\section*{Extended Stoner model from the nonmagnetic density of states}

\subsection*{1. Setting and conventions}

Take the metallic SrRuO$_3$ electrode of an oxide capacitor, treated as a model $t_{2g}$ band.
\begin{itemize}
\item Three orbitals per formula unit give 3 states per spin. The formal charges Sr$^{2+}$, Ru$^{4+}$, O$^{2-}$ leave $n=4$ electrons in them.
\item All energies, electron numbers and densities of states are per formula unit. Temperature is zero. Spins are collinear.
\item $N(\varepsilon)$ is the nonmagnetic density of states (DOS) \emph{per spin}. It is continuous, and positive inside the band.
\item $m=n_\uparrow-n_\downarrow\ge 0$ is the moment as a number of electrons. At fixed $n$,
\begin{equation}
n_\uparrow=\tfrac12(n+m),\qquad n_\downarrow=\tfrac12(n-m).
\label{occ}
\end{equation}
\item The majority band holds at most 3 electrons, so $m\le m_s=2$.
\item $I$ is the Stoner parameter, an energy. Its convention: a moment $m$ splits the spin potentials by $Im$.
\end{itemize}

Rigid band: magnetisation changes the filling of $N(\varepsilon)$, and leaves its shape alone. Let $\varepsilon_\uparrow,\varepsilon_\downarrow$ be the energies, on the nonmagnetic scale, up to which the two spins fill the band:
\begin{equation}
Q(\varepsilon)=\int_{-\infty}^{\varepsilon}N(\varepsilon')\,d\varepsilon',\qquad
Q(\varepsilon_\uparrow)=n_\uparrow,\qquad Q(\varepsilon_\downarrow)=n_\downarrow .
\label{fill}
\end{equation}
Subtract the two fillings. The moment is the number of states between the two levels, so
\begin{equation}
\bar N(m)\equiv\frac{m}{\varepsilon_\uparrow-\varepsilon_\downarrow}
=\frac{1}{\varepsilon_\uparrow-\varepsilon_\downarrow}\int_{\varepsilon_\downarrow}^{\varepsilon_\uparrow}N(\varepsilon)\,d\varepsilon
\label{nbar}
\end{equation}
is the DOS averaged between them. As $m\to0$ both levels go to $E_F$, and $\bar N(0)=N(E_F)$. Write $\Delta(m)=\varepsilon_\uparrow-\varepsilon_\downarrow=m/\bar N(m)$.

\textbf{Result.} Relative to the nonmagnetic state,
\begin{equation}
E(m)=\frac12\int_0^m\frac{m'\,dm'}{\bar N(m')}-\frac{I m^2}{4}.
\label{result}
\end{equation}
Magnetic solutions with $0<m<m_s$ satisfy $I\bar N(m)=1$. Such a solution is a local minimum of $E$ if $d\bar N/dm<0$ there, and a local maximum if $d\bar N/dm>0$.

\subsection*{2. Route A: minimise an energy at fixed moment}

\textbf{Premise.} The energy is the band energy of the two fillings plus an exchange energy $-Im^2/4$.

\textbf{Step 1: band energy of one spin.} For $q$ electrons of one spin the lowest band energy comes from filling up to the level $e(q)$, the inverse function of $Q$. Substitute $q'=Q(\varepsilon)$, $dq'=N\,d\varepsilon$:
\begin{equation}
B(q)=\int_{-\infty}^{e(q)}\varepsilon N(\varepsilon)\,d\varepsilon=\int_0^q e(q')\,dq',
\qquad B'(q)=e(q).
\label{B}
\end{equation}
The last electron added costs the energy of the level it enters.

\textbf{Step 2: both spins.} With \eqref{occ},
\begin{equation}
T(m)=B\!\left(\tfrac{n+m}{2}\right)+B\!\left(\tfrac{n-m}{2}\right),
\qquad
\frac{dT}{dm}=\frac{\varepsilon_\uparrow-\varepsilon_\downarrow}{2}=\frac{m}{2\bar N(m)} .
\label{T}
\end{equation}
The factor $\frac12$ arises because raising $m$ by 1 moves half an electron from down to up.

\textbf{Step 3: total.} Integrate \eqref{T} from 0 to $m$ and add $-Im^2/4$. This is \eqref{result}.

\textbf{Step 4: stationary points.}
\begin{equation}
\frac{dE}{dm}=\frac m2\left[\frac1{\bar N(m)}-I\right]=0
\quad\Rightarrow\quad m=0\ \ \text{or}\ \ I\bar N(m)=1 .
\label{stat}
\end{equation}

\textbf{Step 5: curvature.} Differentiate once more:
\begin{equation}
\frac{d^2E}{dm^2}=\frac12\left[\frac1{\bar N}-I\right]-\frac{m}{2\bar N^2}\frac{d\bar N}{dm}.
\label{curv}
\end{equation}
At a magnetic solution the bracket vanishes. What remains is positive if $d\bar N/dm<0$ and negative if $d\bar N/dm>0$.

At $m=0$, equation \eqref{stat} gives $(dE/dm)/m\to\frac12[1/N(E_F)-I]$. The nonmagnetic state is therefore unstable if $IN(E_F)>1$, the Stoner criterion.

\subsection*{3. Route B: self-consistent splitting and the work of a field}

\textbf{Premise.} The input is now a potential. In a moment $m$ the up electrons feel $-Im/2$ and the down electrons $+Im/2$. An applied field adds $-h/2$ and $+h/2$, with $h$ measured as an energy. No band energy is summed.

\textbf{Step 1: response to a given splitting.} Let the total splitting be $\Delta$. Both spins share one chemical potential $\mu$, so
\begin{equation}
\varepsilon_\uparrow=\mu+\tfrac12\Delta,\qquad \varepsilon_\downarrow=\mu-\tfrac12\Delta .
\end{equation}
Write $N_\uparrow=N(\varepsilon_\uparrow)$ and $N_\downarrow=N(\varepsilon_\downarrow)$. Constant $n$ requires
\begin{equation}
N_\uparrow\left(\frac{d\mu}{d\Delta}+\frac12\right)+N_\downarrow\left(\frac{d\mu}{d\Delta}-\frac12\right)=0
\ \Rightarrow\
\frac{d\mu}{d\Delta}=-\frac{N_\uparrow-N_\downarrow}{2(N_\uparrow+N_\downarrow)} .
\end{equation}
The moment $M(\Delta)=Q(\varepsilon_\uparrow)-Q(\varepsilon_\downarrow)$ then grows at the rate
\begin{equation}
\frac{dM}{d\Delta}=(N_\uparrow-N_\downarrow)\frac{d\mu}{d\Delta}+\frac{N_\uparrow+N_\downarrow}{2}
=\frac{2N_\uparrow N_\downarrow}{N_\uparrow+N_\downarrow}>0 .
\label{resp}
\end{equation}
This is the harmonic mean of the DOS at the two levels. Since $M$ increases, each $m$ below $m_s$ belongs to one splitting, $\Delta(m)=m/\bar N(m)$.

\textbf{Step 2: self-consistency.} The total splitting is $h+Im$. The field that holds the moment at $m$ is
\begin{equation}
h(m)=\frac{m}{\bar N(m)}-Im .
\label{h}
\end{equation}
A spontaneous moment needs no field: $h=0$ with $m>0$ gives $I\bar N(m)=1$.

\textbf{Step 3: energy as work.} Let the mean-field equations be the stationarity condition of $E-\frac12hm$, where $E$ is the energy without the field term. A small step along the family of held states leaves this quantity unchanged to first order at fixed $h$. Hence
\begin{equation}
dE=\tfrac12 h\,dm,\qquad
E(m)=\frac12\int_0^m h(m')\,dm'=\frac12\int_0^m\frac{m'\,dm'}{\bar N(m')}-\frac{Im^2}{4},
\end{equation}
which is \eqref{result} again. The exchange energy $-Im^2/4$ has come out of the potential; it was not put in.

\textbf{Step 4: stability.} From $dE=\frac12h\,dm$, a solution at $h=0$ is a minimum if $dh/dm>0$. By \eqref{resp} and \eqref{h},
\begin{equation}
\frac{dh}{dm}=\frac12\left(\frac1{N_\uparrow}+\frac1{N_\downarrow}\right)-I>0
\quad\Longleftrightarrow\quad
I\,\frac{dM}{d\Delta}<1 .
\label{feedback}
\end{equation}
In words: an extra moment $\delta m$ adds the splitting $I\,\delta m$, and that splitting induces less than $\delta m$.

To reach the stated form, differentiate $\Delta=m/\bar N$:
\begin{equation}
\frac12\left(\frac1{N_\uparrow}+\frac1{N_\downarrow}\right)=\frac1{\bar N}-\frac{m}{\bar N^2}\frac{d\bar N}{dm}.
\label{harm}
\end{equation}
At $I\bar N=1$ this turns \eqref{feedback} into $d\bar N/dm<0$. Equation \eqref{harm} also gives a reading from the DOS: $\bar N$ falls with $m$ if the harmonic mean of $N$ at the two levels lies below the average of $N$ between them.

\subsection*{4. What each route assumes}

\textbf{Both.} Zero temperature, collinear spins, fixed $n$, one rigid $N(\varepsilon)$ for both spins, and $I$ independent of $m$.

\textbf{Route A} assumes an energy.
\begin{itemize}
\item The energy splits into a band part and an exchange part that depends on $m$ alone.
\item For an exchange energy $-X(m)$ in place of $-Im^2/4$, equation \eqref{T} gives the condition $\Delta(m)=2X'(m)$ and the stability condition $\Delta'(m)>2X''(m)$.
\item $T$ uses nonmagnetic level energies. If the levels of the split bands are summed instead, the potentials add $-\frac12Im\,n_\uparrow+\frac12Im\,n_\downarrow=-\frac12Im^2$. That is twice the exchange energy, so $+\frac14Im^2$ must be added back.
\end{itemize}

\textbf{Route B} assumes a potential.
\begin{itemize}
\item For a splitting $V(m)$ in place of $Im$, the solutions obey $\Delta(m)=V(m)$. Finding a solution uses $V$ at that $m$, its stability uses the slope $V'$ there, and its energy uses $V$ at all smaller moments.
\item Step 3 needs an energy from which the potential derives. Steps 1 and 2 do not.
\end{itemize}

\textbf{Link.} The exchange energy $-X(n_\uparrow-n_\downarrow)$ has the derivatives $-X'$ with respect to $n_\uparrow$ and $+X'$ with respect to $n_\downarrow$. Thus $V=2X'$, and $X=Im^2/4$ gives $V=Im$. The premises of the two routes agree.

\subsection*{5. A model $t_{2g}$ band with its peak at $E_F$}

Assume a triangular DOS of width $W=$ 3~eV and a Stoner parameter $I=$ 0.6~eV, also assumed. With $x=\varepsilon/W$ measured from the band bottom,
\begin{equation}
W N=9x\quad(0\le x\le\tfrac23),\qquad W N=18(1-x)\quad(\tfrac23\le x\le1).
\end{equation}
The area is 3. The part below the peak holds 2 electrons per spin, so $n=4$ puts $E_F$ at the peak, where $N(E_F)=6/W=$ 2.00~eV$^{-1}$.

Fill the two sides:
\begin{equation}
\tfrac92x_\downarrow^2=2-\tfrac m2,\qquad 9(1-x_\uparrow)^2=1-\tfrac m2 .
\end{equation}
Solve for the levels and subtract:
\begin{equation}
\frac{\Delta(m)}{W}=1-\frac13\sqrt{1-\frac m2}-\frac23\sqrt{1-\frac m4}.
\label{tri}
\end{equation}
Half the integral of $\Delta$ is the band energy:
\begin{equation}
\frac{T(m)-T(0)}{W}=\frac12\left\{m+\frac49\left[\left(1-\frac m2\right)^{3/2}-1\right]+\frac{16}9\left[\left(1-\frac m4\right)^{3/2}-1\right]\right\}.
\end{equation}

The function \eqref{tri} is strictly convex and vanishes at $m=0$. So $\Delta/m$ rises and $\bar N=m/\Delta$ falls from $m=0$ to $m_s$. There is one partly polarised solution, and it is stable, if
\begin{equation}
\frac W6<I<\frac W2\left(1-\frac{\sqrt2}{3}\right),
\end{equation}
that is, for $I$ between 0.500 and 0.793~eV. Above the upper bound $dE/dm$ is still negative at $m_s$, and the minimum sits at that end point with a full majority band. There $I\bar N(m_s)>1$, so the equality $I\bar N=1$ belongs to interior solutions.

For the assumed $I$:

\begin{center}
\begin{tabular}{ccc}
$m$ & $I\bar N(m)$ & $E(m)$ (meV)\\ \hline
$1/2$ & 1.14 & −5.19\\
$1$ & 1.07 & −15.6\\
$3/2$ & 0.979 & −19.9\\
$2$ & 0.757 & 9.48
\end{tabular}
\end{center}

The root of $I\bar N=1$ is $m=$ 1.40, with splitting $Im=$ 0.841~eV and an energy 20.3~meV below the nonmagnetic state. The feedback factor of \eqref{feedback} is $I\,dM/d\Delta=$ 0.782, less than 1. These numbers belong to the model band.

\subsection*{6. A model band with a valley at $E_F$}

\textbf{Small moments.} Let $N$ now be twice differentiable at $E_F$. Expand $\Delta=e(\frac{n+m}2)-e(\frac{n-m}2)$. Even powers cancel, and $e'=1/N$ gives $e'''=3N'^2/N^5-N''/N^4$. Therefore
\begin{equation}
\Delta=\frac mN+\frac{m^3}{24}\left(\frac{3N'^2}{N^5}-\frac{N''}{N^4}\right)+\dots,\qquad
\bar N=N+\frac{m^2}{24}\left(\frac{N''}{N^2}-\frac{3N'^2}{N^3}\right)+\dots,
\label{small}
\end{equation}
with $N,N',N''$ at $E_F$. If $NN''>3N'^2$, $\bar N$ first rises, and a solution at small $m$ is unstable.

\textbf{Example.} Keep $I$ and $n$. Near $E_F=0$ assume
\begin{equation}
N(\varepsilon)=N_0+N_2\varepsilon^2-N_4\varepsilon^4,
\end{equation}
with assumed $N_0=$ 1.55~eV$^{-1}$, $N_2=$ 12~eV$^{-3}$, $N_4=$ 80~eV$^{-5}$. By symmetry the levels are $\pm s$, and the average is
\begin{equation}
\bar N=N_0+\tfrac13N_2s^2-\tfrac15N_4s^4 .
\end{equation}
Setting $\bar N=1/I$ gives a quadratic in $s^2$:
\begin{equation}
s^2=\frac{5}{2N_4}\left[\frac{N_2}{3}\mp\sqrt{\frac{N_2^2}{9}-\frac{4N_4}{5}\left(\frac1I-N_0\right)}\,\right].
\end{equation}
The moments follow from $m=\Delta/I=2s/I$:
\begin{itemize}
\item Lower root: $m_1=$ 0.612. Here $\bar N$ rises with $m$, so this is a maximum, with $E(m_1)=$ 1.86~meV.
\item Upper root: $m_2=$ 1.55. Here $\bar N$ falls, so this is a minimum, with $E(m_2)=$ −14.4~meV.
\end{itemize}
The energies come from
\begin{equation}
E=N_0s^2+\tfrac12N_2s^4-\tfrac13N_4s^6-\tfrac14Im^2 .
\end{equation}

Since $IN_0=$ 0.930 is less than 1, the nonmagnetic state is itself a local minimum. The Stoner criterion fails, yet the magnetic state $m_2$ lies lower. The maximum at $m_1$ is the barrier between them. Thus $IN(E_F)>1$ decides whether the nonmagnetic state is locally unstable, while the curve $\bar N(m)$ and the integral \eqref{result} decide which state has the lowest energy.

The splitting $\Delta$ is varied in the figure, which shows $\bar N$ for the triangular band with $W=$ 3~eV and for the valley band with $N_0=$ 1.55~eV$^{-1}$, $N_2=$ 12~eV$^{-3}$ and $N_4=$ 80~eV$^{-5}$; the horizontal line is $1/I$ for $I=$ 0.6~eV. The triangular band starts above the line and crosses it once, falling, at its stable moment. The valley band starts below the line and crosses it twice, rising at the barrier $m_1$ and falling at the minimum $m_2$.

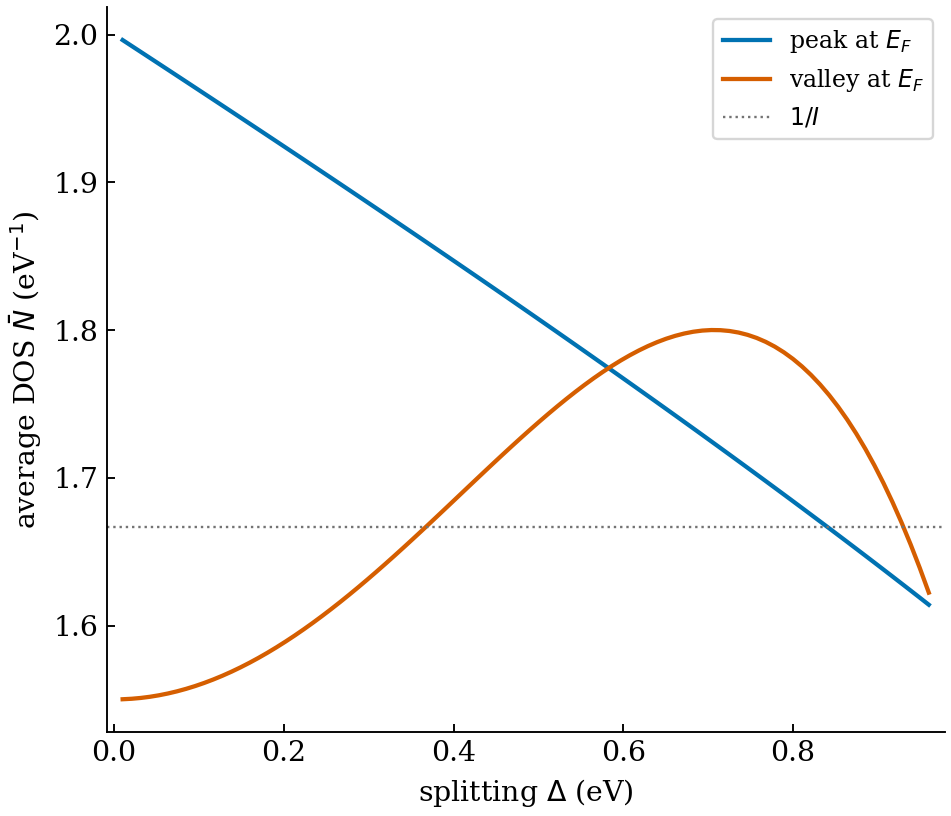

